# Does every point of the wafer slide equally far?

Archard's wear law turns into Preston's removal law in a few lines. One of those lines gives the whole wafer a single sliding distance. This page drops that assumption for a rotating sapphire wafer lapped on a plate with embedded diamond grits. It derives the first correction and evaluates it for a model of this process.

## Where the assumption enters

Archard's law for the volume worn off the wafer is

$$
W=\frac{K F s}{H},
$$

with load $F$, sliding distance $s$, hardness $H$ of the wafer surface and a dimensionless wear coefficient $K$. Any geometric prefactor, such as 1/3, is absorbed in $K$.

Let the wafer have nominal contact area $A$ and let the load be spread evenly, so that $P=F/A$. If all points slide at the same speed $V$, then $s=Vt$ for all of them, and the removed thickness is $W/A$. The removal rate follows:

$$
RR=\frac{W}{At}=\frac{K}{H}\,\frac{F}{A}\,V=k_pPV,\qquad k_p=\frac{K}{H}.
$$

The area has been absorbed in $P$. At fixed $P$ and $V$ the rate does not depend on $A$; at fixed $F$ and $V$ it varies as $1/A$.

The assumption is the step $s=Vt$ with one $V$. To drop it, apply Archard's law to a small patch $dA$, which carries the load $P\,dA$. The patch loses the volume $KP\,dA\,s/H$, so its thickness loss is

$$
h=k_pP\,s,
$$

where $s$ is now the sliding distance of that patch. The coefficient $K/H$ is unchanged. What remains is kinematics.

**Premises kept throughout:** $K$, $H$ and $P$ are uniform and constant, the grits move with the plate, the wafer stays wholly on the plate, and both rotation rates are steady.

## The speed of one point

Let the plate turn at angular velocity $\omega_p>0$ and the wafer at $\omega_w$ about its own centre, both measured in the laboratory frame and positive counterclockwise. The two axes are parallel and a fixed distance $D$ apart. A wafer point lies at distance $r$ from the wafer centre, at angle $\varphi$ from the line that runs from the plate axis to the wafer axis.

With $x$ along that line, the velocities at this point are

- wafer: $(-\omega_w r\sin\varphi,\ \omega_w r\cos\varphi)$
- plate: $(-\omega_p r\sin\varphi,\ \omega_p D+\omega_p r\cos\varphi)$

Subtracting them and taking the magnitude gives the sliding speed

$$
v=V_0\sqrt{1+2\varepsilon\cos\varphi+\varepsilon^2},\qquad
V_0=\omega_pD,\qquad
\varepsilon=\frac{(\omega_p-\omega_w)\,r}{\omega_pD}.
$$

At the wafer centre $\varepsilon=0$ and the speed is $V_0$. If $\omega_w=\omega_p$, then $\varepsilon=0$ for every $r$, and the single-speed assumption holds at every point and at every moment. Unequal rates break it.

## The first correction

Expand the speed for small $\varepsilon$:

$$
\frac{v}{V_0}=1+\varepsilon\cos\varphi+\frac{\varepsilon^2}{2}\sin^2\varphi+O(\varepsilon^3).
$$

The linear term makes a point faster on one side of the wafer axis and slower on the other. Now let the wafer rotate, $\omega_w\neq0$, and let the run last a whole number of wafer turns. Then $\varphi$ sweeps the full circle uniformly. The mean of $\cos\varphi$ is zero and the mean of $\sin^2\varphi$ is 1/2, so

$$
\frac{\bar v(r)}{V_0}=1+\frac{\varepsilon^2}{4}+\dots
$$

The surviving term comes from the velocity component perpendicular to the motion at the wafer centre. That component lengthens the path whichever sign it has.

### How much is left out

For $|\varepsilon|<1$ the whole series can be found. Write the square root as

$$
\sqrt{1+2\varepsilon\cos\varphi+\varepsilon^2}
=(1+\varepsilon e^{i\varphi})^{1/2}(1+\varepsilon e^{-i\varphi})^{1/2}
$$

and expand both factors with the binomial series. Averaging over $\varphi$ removes each product of unequal powers, which leaves

$$
g(\varepsilon)\equiv\frac{\bar v}{V_0}=\sum_{n=0}^{\infty}\binom{1/2}{n}^2\varepsilon^{2n}
=1+\frac{\varepsilon^2}{4}+\frac{\varepsilon^4}{64}+\dots
$$

No coefficient is negative, so the first correction underestimates the full one when $\varepsilon\neq0$. The sum of all coefficients is

$$
g(1)=\frac{1}{2\pi}\int_0^{2\pi}2\left|\cos\frac{\varphi}{2}\right|d\varphi=\frac{4}{\pi}.
$$

For $|\varepsilon|<1$ each power from $\varepsilon^4$ onward is at most $\varepsilon^4$. The neglected part is therefore bounded:

$$
0\le g(\varepsilon)-1-\frac{\varepsilon^2}{4}\le\left(\frac{4}{\pi}-\frac{5}{4}\right)\varepsilon^4 .
$$

## What happens to the Preston coefficient

The local thickness loss after time $t$ is

$$
h(r)=k_pPV_0t\left[1+\frac{(\omega_p-\omega_w)^2r^2}{4\,\omega_p^2D^2}+\dots\right].
$$

The wafer becomes thinner toward its rim. Let $a$ be the wafer radius and $\varepsilon_a$ the value of $\varepsilon$ at $r=a$. The mean of $r^2$ over the disc is $a^2/2$, so the mean removal rate is

$$
\overline{RR}=k_pPV_0\left[1+\frac{\varepsilon_a^2}{8}+\dots\right].
$$

Suppose the mean rate is obtained from the mass loss and divided by $PV_0$, with the speed taken at the wafer centre. With $A=\pi a^2$, this apparent coefficient is

$$
k_{\rm app}=\frac{\overline{RR}}{PV_0}
=\frac{K}{H}\left[1+\frac{(\omega_p-\omega_w)^2A}{8\pi\,\omega_p^2D^2}+\dots\right].
$$

The nominal area has come back. It enters because a larger wafer reaches radii where the sliding path is longer; the wear law itself has not changed.

The remedy follows from adding up the patches. At uniform $P$ the total worn volume is $KF\bar s/H$, where $\bar s$ is the sliding distance averaged over the wafer area. Dividing $\overline{RR}$ by $P$ and by the area-averaged speed $\bar s/t$ therefore returns $K/H$ without a correction.

## Size in the lapping model

The model wafer has radius 75 mm, and its centre lies 150 mm from the plate axis. The plate makes 1 turn per second and the wafer 0.5 turns per second in the same sense. The pressure is 20 kPa and the run lasts 1200 s, which is 600 wafer turns.

The hardness, 20 GPa, and the wear coefficient, 0.01, are assumed parameters. The thicknesses below are therefore results of the model. The relative corrections contain neither parameter.

**Without the correction:**

- Preston coefficient: $k_p=K/H$ = 5.00 × 10⁻¹³ Pa⁻¹
- speed at the wafer centre: $V_0$ = 0.942 m/s
- removal rate: $k_pPV_0$ = 9.42 nm/s
- thickness removed in the run: 11.3 µm

**With the correction:** at the rim $\varepsilon_a$ = 0.250. The first correction there is $\varepsilon_a^2/4$, or 1.56 %. The rim loses 177 nm more than the centre. The mean rate, and with it $k_{\rm app}$, is raised by $\varepsilon_a^2/8$, or 0.781 %.

The table compares the first correction with the full average of the speed. The last row reverses the wafer's rotation at the same rate.

| Wafer rotation | $\varepsilon_a$ | Rim, first correction (%) | Rim, full (%) | Mean, first correction (%) | Mean, full (%) |
|---|---|---|---|---|---|
| same rate and sense as plate | 0 | 0 | 0 | 0 | 0 |
| slower, same sense | 0.250 | 1.56 | 1.57 | 0.781 | 0.783 |
| slower, opposite sense | 0.750 | 14.1 | 14.6 | 7.03 | 7.22 |

Reversing the wafer changes $\omega_p-\omega_w$ from a difference of two rates to their sum. The correction grows with the square of that quantity.

### If the wafer does not rotate

The average over $\varphi$ required a rotating wafer. With $\omega_w=0$ each point keeps its angle, and the linear term survives. The relative speed at the two rim points on the line through both axes is then $1\pm a/D$. In the model these two points differ in removed thickness by $2k_pPV_0t\,a/D$ = 11.3 µm. Rotation at an unequal rate cancels this one-sided wedge over each full turn and leaves the quadratic, axially symmetric profile.

## Setting the wafer speed from a thickness tolerance

Let $\delta$ be the permitted extra loss at the rim relative to the centre, and let $h_0=k_pPV_0t$ be the loss at the centre. Setting $h_0\varepsilon_a^2/4\le\delta$ gives, to the order of the first correction,

$$
\left|1-\frac{\omega_w}{\omega_p}\right|\le\frac{2D}{a}\sqrt{\frac{\delta}{h_0}} .
$$

For a tolerance of 50 nm in the model run, the right-hand side is 0.266. The wafer may then turn in the same sense as the plate at any rate between 0.734 and 1.27 turns per second, for runs of whole wafer turns. The chosen rate of 0.5 turns per second lies outside this window, in agreement with the rim excess of 177 nm found above.

The plot below shows the extra loss at the rim, from the first correction, against the wafer's rotation rate in the same sense as the plate, for runs of whole wafer turns. The plate rate is held at 1 turn per second, the pressure at 20 kPa and the run time at 1200 s. The curve touches zero where the two rates are equal and stays below the 50 nm tolerance only between the two marked limits.

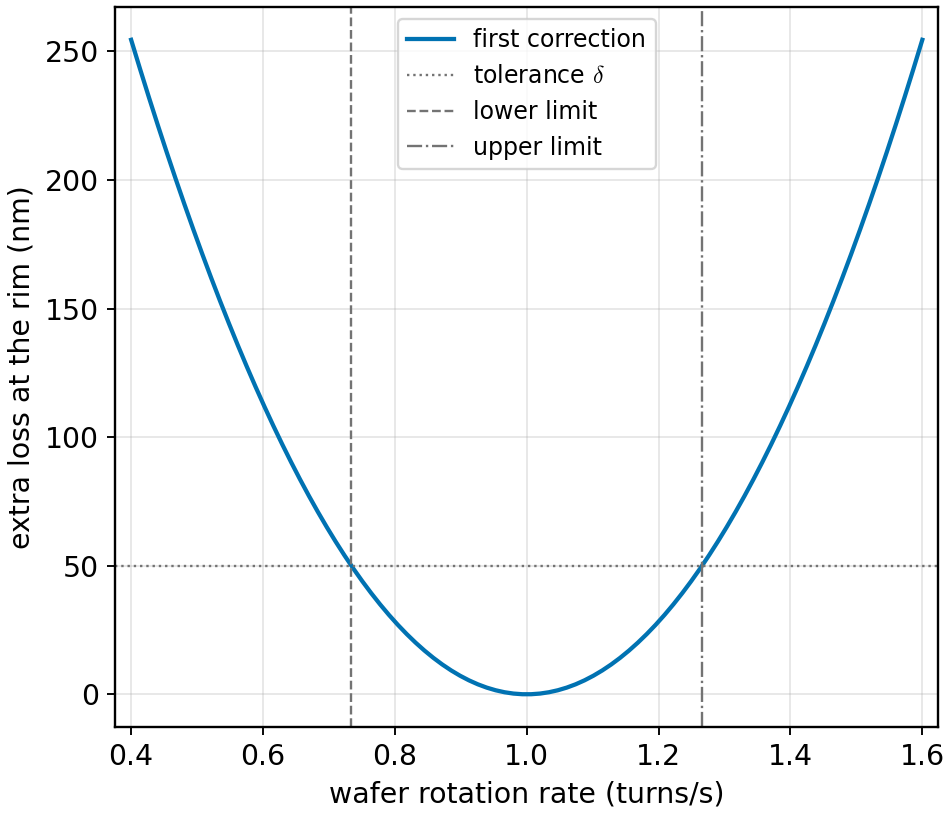

At fixed $\delta$ the permitted mismatch shrinks as $1/\sqrt{h_0}$: four times the removal allows half the mismatch.